Commutator form of the Hartree–Fock equations

Conventions. The electrons are nonrelativistic, the nuclei are fixed, and the constant nuclear repulsion is left out. Energies are in hartree, lengths in bohr and angles in radians. The state is a closed-shell determinant in which 2n electrons occupy n real orthonormal spatial orbitals in pairs. The orbitals are expanded in m > n real, linearly independent functions, φ_i = Σ_μ χ_μ C_μi. The overlap matrix is S, the matrix of kinetic energy plus nuclear attraction is h, and

(μν|λσ) = ∬ χ_μ(r₁)χ_ν(r₁) χ_λ(r₂)χ_σ(r₂) / r₁₂ d³r₁ d³r₂.

The density matrix is D = CCᵀ, with no factor 2 for spin. We write [M, N] = MN − NM and ‖M‖² = tr(MᵀM). With i and j running over the occupied orbitals, the Slater–Condon rules give

E = 2 Σ_i h_ii + Σ_ij [2(ii|jj) − (ij|ij)].   (1)

Problems 1 to 3 use an orthonormal basis, S = 1.

Problem 1. The energy as a function of D

Characterise the matrices D that belong to determinants. Express E through D, and find how E changes when a symmetric matrix Δ is added to D.

Solution. Orthonormal orbitals have CᵀC = 1. Hence D is symmetric, D² = C(CᵀC)Cᵀ = D and tr D = n. Conversely, a symmetric idempotent matrix has eigenvalues 0 and 1. If its trace is n, it has n orthonormal eigenvectors of eigenvalue 1, which form the columns of a matrix C with D = CCᵀ. The allowed D are therefore the symmetric idempotent matrices of trace n. D projects on the occupied space and Q = 1 − D on the virtual space, with DQ = QD = 0.

Insert the orbital expansion in (1). Each sum over an occupied index produces a factor Σ_i C_μi C_νi = D_μν, so

E[D] = 2 tr(hD) + tr(D G(D)),
G(D)_μν = Σ_λσ D_λσ [2(μν|λσ) − (μλ|νσ)].   (2)

G is linear in its argument and turns symmetric matrices into symmetric matrices. The bracket is unchanged when the pair μν is exchanged with the pair λσ, so tr(D G(Δ)) = tr(Δ G(D)). The two cross terms in E[D + Δ] are thus equal, and

E[D + Δ] = E[D] + 2 tr(FΔ) + tr(Δ G(Δ)),
F = h + G(D).   (3)

This defines the symmetric Fock matrix F. In terms of it, E = tr[(h + F)D].

Problem 2. Variations that keep D idempotent

Let D(t) be a smooth path of allowed matrices, with value D and derivative Ḋ at t = 0. Find the block structure of Ḋ, and show that every matrix of that structure is the derivative of such a path.

Solution. Differentiating D(t)² = D(t) gives

ḊD + DḊ = Ḋ.

Multiplication by D on both sides gives 2DḊD = DḊD, so DḊD = 0. Multiplication by Q on both sides gives QḊQ = 0. In the decomposition Ḋ = (D + Q)Ḋ(D + Q), the occupied–occupied and virtual–virtual blocks therefore vanish. The two remaining blocks are transposes of each other:

Ḋ = X + Xᵀ, with X = QXD.   (4)

The virtual–occupied block X = QḊD has n(m − n) independent elements.

Now take any X with X = QXD and put K = X − Xᵀ. Since K is antisymmetric, exp(tK) is orthogonal, and the orbital rotation

D(t) = exp(tK) D exp(−tK)

preserves symmetry, idempotency and trace. Its derivative at t = 0 is [K, D]. From XD = X and DX = 0, and their transposes, we get KD = X and DK = −Xᵀ. Hence [K, D] = X + Xᵀ, and every variation of the form (4) is realised.

Problem 3. The stationarity condition

Call D stationary if dE/dt = 0 at t = 0 along every allowed path through it. Show that this is equivalent to (1 − D)FD = 0 and to [F, D] = 0. For a D that is not stationary, find a rotation that lowers the energy.

Solution. In (3) put Δ = D(t) − D. The last term is of order t², so dE/dt = 2 tr(FḊ). Since F is symmetric, the two terms of (4) contribute equally. With Xᵀ = DXᵀQ and the cyclic property of the trace,

dE/dt = 4 tr(FXᵀ) = 4 tr(Xᵀ QFD).   (5)

If QFD = 0, this vanishes for every path. Conversely, X = QFD is an allowed choice by Problem 2, and it gives dE/dt = 4‖QFD‖², which is positive unless QFD = 0. Stationarity is therefore equivalent to

(1 − D)FD = 0.   (6)

Subtracting and adding DFD in the commutator gives

[F, D] = QFD − DFQ.

The second term is the transpose of the first, so (6) makes both vanish. Conversely, Q[F, D]D = QFD, so a vanishing commutator implies (6). Thus D is stationary if and only if

[F, D] = 0.   (7)

Here F is built from the same D, so (7) is a quadratic equation in D, to be solved together with D² = D and tr D = n.

If the commutator does not vanish, choose X = −QFD, which means K = −[F, D]. The two blocks of the commutator have equal norms and are orthogonal in the trace product, so ‖[F, D]‖² = 2‖QFD‖². Equation (5) becomes

dE/dt = −2‖[F, D]‖² < 0.

A sufficiently small rotation generated by −[F, D] lowers the energy.

Problem 4. A nonorthogonal basis

Carry the conditions on D and equation (7) over to an atomic-orbital basis with S ≠ 1.

Solution. Orthonormality of the orbitals now reads CᵀSC = 1, which gives DSD = D and tr(DS) = n. Equations (2) and (3) keep their form, because their derivation did not use S = 1.

Linear independence makes S positive definite, so there is an invertible matrix Y with YᵀSY = 1. It obeys YYᵀ = S⁻¹ and Y⁻¹ = YᵀS. The functions χ′_ν = Σ_μ χ_μ Y_μν are orthonormal, and primes will mark matrices in that basis. The same orbitals have the coefficients C = YC′, so

D = YD′Yᵀ and D′ = YᵀSDSY.

The integrals transform with one factor Y for each index. In G, the two factors on the summed indices turn D′ into D, and the other two remain outside. Hence F′ = YᵀFY, and

F′D′ = YᵀF(YYᵀ)SDSY = Yᵀ(FDS)Y.

Subtracting the transpose gives

[F′, D′] = YᵀRY, with R = FDS − SDF.   (8)

Since Y is invertible, the stationarity condition in the atomic-orbital basis is

FDS − SDF = 0.   (9)

The residual R is antisymmetric, and (9) says that FDS is a symmetric matrix.

Problem 5. Common eigenvectors and the order of occupation

Show that (9) is equivalent to the Roothaan equations with D built from n of their solutions. Does it imply the Aufbau rule, that no empty orbital lies below an occupied one?

Solution. Let [F′, D′] = 0. If D′y = ηy, with η = 1 or 0, then D′(F′y) = F′D′y = η(F′y). Thus F′ maps the occupied space into itself and the virtual space into itself. It is symmetric on each and can be diagonalised within each. This yields m orthonormal vectors y_a that are eigenvectors of both F′ and D′. With c_a = Yy_a they satisfy

Fc_a = ε_a Sc_a,   DSc_a = η_a c_a.   (10)

The first set consists of the Roothaan equations. The second gives η_a = 1 for n of the orbitals and η_a = 0 for the others.

Conversely, let D = Σ_i c_i c_iᵀ, where the c_i are any n solutions of the Roothaan equations, orthonormal with respect to S, for the F built from this D. Then

FDS = Σ_i ε_i (Sc_i)(Sc_i)ᵀ

is symmetric, and (9) holds.

This converse places no condition on the order of the ε_a. For a counterexample, switch off the electron repulsion, so that F = h, and let the orbital energies be distinct. Every choice of n eigenvectors then satisfies (9), including the n highest. The commutator condition therefore does not imply Aufbau occupation. Problem 9 gives a counterexample with the repulsion included.

Problem 6. Integrals for H⁻ in a double-zeta basis

Take a nucleus of charge 1 with two electrons, so that n = 1, and the two normalised 1s functions

χ_μ = (ζ_μ³/π)^(1/2) exp(−ζ_μ r), μ = 1, 2.

The exponents are assumed to be ζ₁ = 1 and ζ₂ = 0.5, and all numbers below belong to this two-function model. Find S, h, the repulsion integrals and F as a function of D.

Solution. With p = ζ_μ + ζ_ν, a product of basis functions is χ_μχ_ν = S_μν ρ_p, where ρ_p = p³ exp(−pr)/(8π) integrates to 1 and

S_μν = 8(ζ_μζ_ν)^(3/2)/p³.

The kinetic integral is ½∫∇χ_μ·∇χ_ν d³r = ½ζ_μζ_ν S_μν. The mean of 1/r over ρ_p is p/2. Therefore

h_μν = ½S_μν(ζ_μζ_ν − p).   (11)

By Gauss's law, ρ_p produces the potential [1 − (1 + pr/2)exp(−pr)]/r. Integrating it over a second distribution ρ_q gives

J(p, q) = q/2 − q³/[2(p + q)²] − pq³/[2(p + q)³]
= pq(p² + 3pq + q²)/[2(p + q)³].

Then (μν|λσ) = S_μν S_λσ J(p, q), with q = ζ_λ + ζ_σ. Writing s = S₁₂, we have S₁₁ = S₂₂ = 1 and

s = 0.83805
h₁₁ = -0.50000, h₁₂ = -0.41903, h₂₂ = -0.37500
(11|11) = 0.62500, (11|12) = 0.44712, (11|22) = 0.40741
(12|12) = 0.32922, (12|22) = 0.31176, (22|22) = 0.31250.

Carrying out the sums in (2) with D₂₁ = D₁₂ gives

F₁₁ = h₁₁ + D₁₁(11|11) + 2D₁₂(11|12) + D₂₂[2(11|22) − (12|12)],
F₁₂ = h₁₂ + D₁₁(11|12) + D₁₂[3(12|12) − (11|22)] + D₂₂(12|22),
F₂₂ = h₂₂ + D₁₁[2(11|22) − (12|12)] + 2D₁₂(12|22) + D₂₂(22|22).   (12)

Problem 7. The core-Hamiltonian guess

Occupy the lowest solution of hc = εSc and test the resulting density with (9).

Solution. Put w = √(1 − s²) and introduce the orthonormal pair

u = χ₁, v = (χ₂ − sχ₁)/w.

Since ζ₁ = 1, equation (11) gives h_μ1 = −½S_μ1. Hence h is diagonal in this pair, with

h_uu = −1/2, h_vv = (h₂₂ + s²/2)/w² = -0.08007.

The lower level is u. The guess therefore has D₁₁ = 1 and D₁₂ = D₂₂ = 0. Equation (12) gives

F₁₁ = 0.12500, F₁₂ = 0.02810, F₂₂ = 0.11060,

and the energy is E = 2h₁₁ + (11|11) = −3/8.

An antisymmetric 2 × 2 matrix has one independent element. For this density it is

R₂₁ = F₁₂ − sF₁₁ = (11|12) − s(11|11) = -0.07666.

The terms in h cancel because the guess solves the core problem. The repulsion terms do not cancel, so the guess is not stationary.

Problem 8. Iteration from the guess

Describe all allowed densities by one angle and relate R₂₁ to the slope of the energy. Then iterate by building F and occupying its lowest orbital, and follow the residual.

Solution. Up to sign, every normalised orbital in the basis is φ = u cos θ + v sin θ with 0 ≤ θ < π. Its virtual partner is −u sin θ + v cos θ. Their atomic-orbital coefficient columns are

c = (cos θ − (s/w) sin θ, sin θ/w)ᵀ,
b = (−sin θ − (s/w) cos θ, cos θ/w)ᵀ,

and D = ccᵀ. Define

f_occ = cᵀFc, f_vir = bᵀFb, g = bᵀFc, d = f_vir − f_occ.

Choose for Y the matrix with columns c and b, whose determinant is 1/w. In that basis D′ = diag(1, 0), and the element in row 2, column 1 of [F′, D′] is g. For an antisymmetric 2 × 2 matrix, YᵀRY = (det Y)R, so (8) gives R₂₁ = wg. Increasing θ is the rotation of Problem 2 with X₂₁ = 1, so (5) gives

dE/dθ = 4g = 4R₂₁/w.   (13)

The residual thus measures the slope of the energy. At the guess, θ = 0, the slope is -0.5620, and a small admixture of v with positive sign lowers E.

To find the lowest orbital of a fixed F, turn φ by a further angle x. The expectation value of F becomes

f_occ cos²x + f_vir sin²x + g sin 2x.

Its derivative vanishes when d sin 2x + 2g cos 2x = 0. For d > 0 the root with |x| < π/4 is the minimum, because the second derivative there is 2√(d² + 4g²). The iteration is therefore

θ_(k+1) = θ_k − ½ arctan(2g/d),   (14)

with g and d evaluated at θ_k. Starting from the core guess gives:

| k | θ_k | E | R₂₁ | d |
| 0 | 0 | -0.375000000 | −0.0767 | 0.3833 |
| 1 | 0.316335 | -0.482948672 | −0.00962 | 0.5325 |
| 2 | 0.349400 | -0.484231516 | −9.54 × 10⁻⁴ | 0.5345 |
| 3 | 0.352671 | -0.484244076 | −9.41 × 10⁻⁵ | 0.5345 |
| 4 | 0.352993 | -0.484244198 | −9.28 × 10⁻⁶ | 0.5345 |
| 5 | 0.353025 | -0.484244199 | −9.15 × 10⁻⁷ | 0.5345 |

In every row d is positive, as (14) requires, and the energy falls at each of these steps.

Problem 9. All solutions for H⁻ and their occupation

Find every allowed density that satisfies (9) in this basis. Decide which obey the Aufbau rule, and identify the one that the iteration approaches.

Solution. For one doubly occupied orbital, (1) reads E = 2h_φφ + (φφ|φφ). Expanding in u and v gives

E(θ) = 2h_uu cos²θ + 2h_vv sin²θ + W₀ cos⁴θ + 4W₁ cos³θ sin θ + 2W₂ cos²θ sin²θ + 4W₃ cos θ sin³θ + W₄ sin⁴θ.

With the abbreviation T = (11|22) + 2(12|12), the coefficients are

W₀ = (uu|uu) = (11|11),
W₁ = (uu|uv) = [(11|12) − s(11|11)]/w,
W₂ = (uu|vv) + 2(uv|uv) = [T − 6s(11|12) + 3s²(11|11)]/w²,
W₃ = (uv|vv) = [(12|22) − sT + 3s²(11|12) − s³(11|11)]/w³,
W₄ = (vv|vv) = [(22|22) − 4s(12|22) + 2s²T − 4s³(11|12) + s⁴(11|11)]/w⁴.

Differentiate and put τ = tan θ. Then dE/dθ = 4 cos⁴θ P(τ), where P(τ) = P₀ + P₁τ + P₂τ² + P₃τ³ + P₄τ⁴ and

P₀ = W₁ = -0.14051,
P₁ = h_vv − h_uu − W₀ + W₂ = 0.24656,
P₂ = 3(W₃ − W₁) = 0.28745,
P₃ = h_vv − h_uu + W₄ − W₂ = 0.19608,
P₄ = −W₃ = 0.04469.

At θ = π/2 the slope is 4P₄ ≠ 0. By (13), the solutions of (9) therefore correspond to the real roots of P. Numerical solution gives two of them,

τ_A = 0.36846 and τ_B = -2.96687.

By Vieta's formulas the other two roots have z₁ + z₂ = −P₃/P₄ − τ_A − τ_B and z₁z₂ = P₀/(P₄τ_Aτ_B). These give (z₁ − z₂)² = −8.30, which is negative, so z₁ and z₂ are not real. There are thus two stationary densities.

At each of them g = 0, so c and b are the common eigenvectors of (10), with orbital energies ε_occ = f_occ and ε_vir = f_vir. The curvature at a root is d²E/dθ² = 4 cos²θ dP/dτ.

| Quantity | Solution A | Solution B |
| θ | 0.353028 | 1.895894 |
| coefficient of χ₁ | 0.40725 | -1.77499 |
| coefficient of χ₂ | 0.63370 | 1.73687 |
| E | -0.484244 | 0.093049 |
| ε_occ | -0.03444 | 0.21596 |
| ε_vir | 0.50006 | 0.17271 |
| d²E/dθ² | 1.9271 | -0.3874 |

E(θ) is smooth and has period π, so its two stationary points are its minimum, A, and its maximum, B.

At B the occupied orbital lies 0.0432 hartree above the empty one. This density satisfies FDS = SDF and violates the Aufbau rule. Occupying the lowest orbital of its Fock matrix would replace c by b, so B is not a fixed point of the iteration, although its residual vanishes.

The angle θ runs through all allowed densities in the figure, which shows E, the residual R₂₁ and the gap d = f_vir − f_occ for the fixed exponents ζ₁ = 1 and ζ₂ = 0.5. The residual crosses zero twice, at the minimum A and at the maximum B of the energy, so (9) holds equally at both. The sign of the gap tells them apart: d = 0.534 hartree at A, where the Aufbau rule is obeyed, and d = −0.0432 hartree at B, where it is violated.

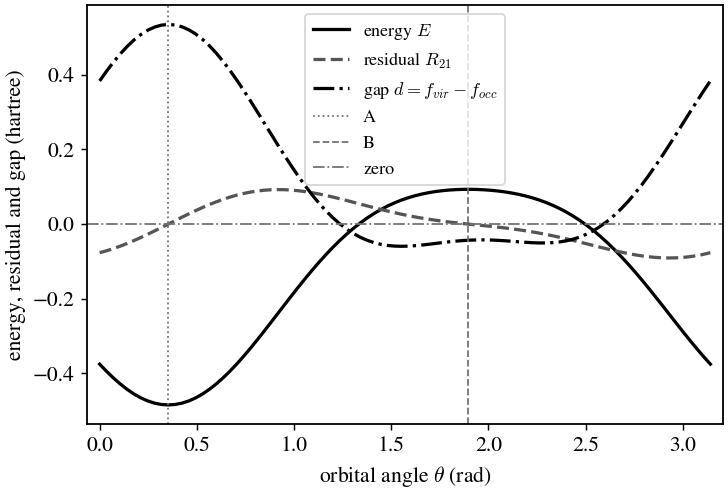

At A the occupied orbital is the lower one, so A is a fixed point of (14). Differentiating (14) at g = 0 and using (13) shows that, to first order, each step multiplies the error θ_k − θ_A by

κ = 1 − (d²E/dθ²)/(4d) = 0.0986.

Since |κ| < 1, A attracts the iteration. The last two iterates of Problem 8 give (θ₅ − θ_A)/(θ₄ − θ_A) = 0.0986, in agreement with κ.

The atomic-orbital matrices at A have the elements

D₁₁ = 0.16586, D₁₂ = 0.25808, D₂₂ = 0.40158,
F₁₁ = 0.02945, F₁₂ = -0.06992, F₂₂ = -0.00805.

They give (FDS)₁₂ = -0.031510 and (FDS)₂₁ = -0.031510, so (9) is satisfied. The plain commutator has (FD − DF)₂₁ = 0.00680, which is not zero: the factors S are needed in this basis.

From the core-Hamiltonian guess, the double-zeta model of H⁻ thus converges to solution A, with E = -0.484244 hartree. This density satisfies FDS − SDF = 0, and the separate comparison ε_occ = -0.03444 < ε_vir = 0.50006 establishes its Aufbau occupation.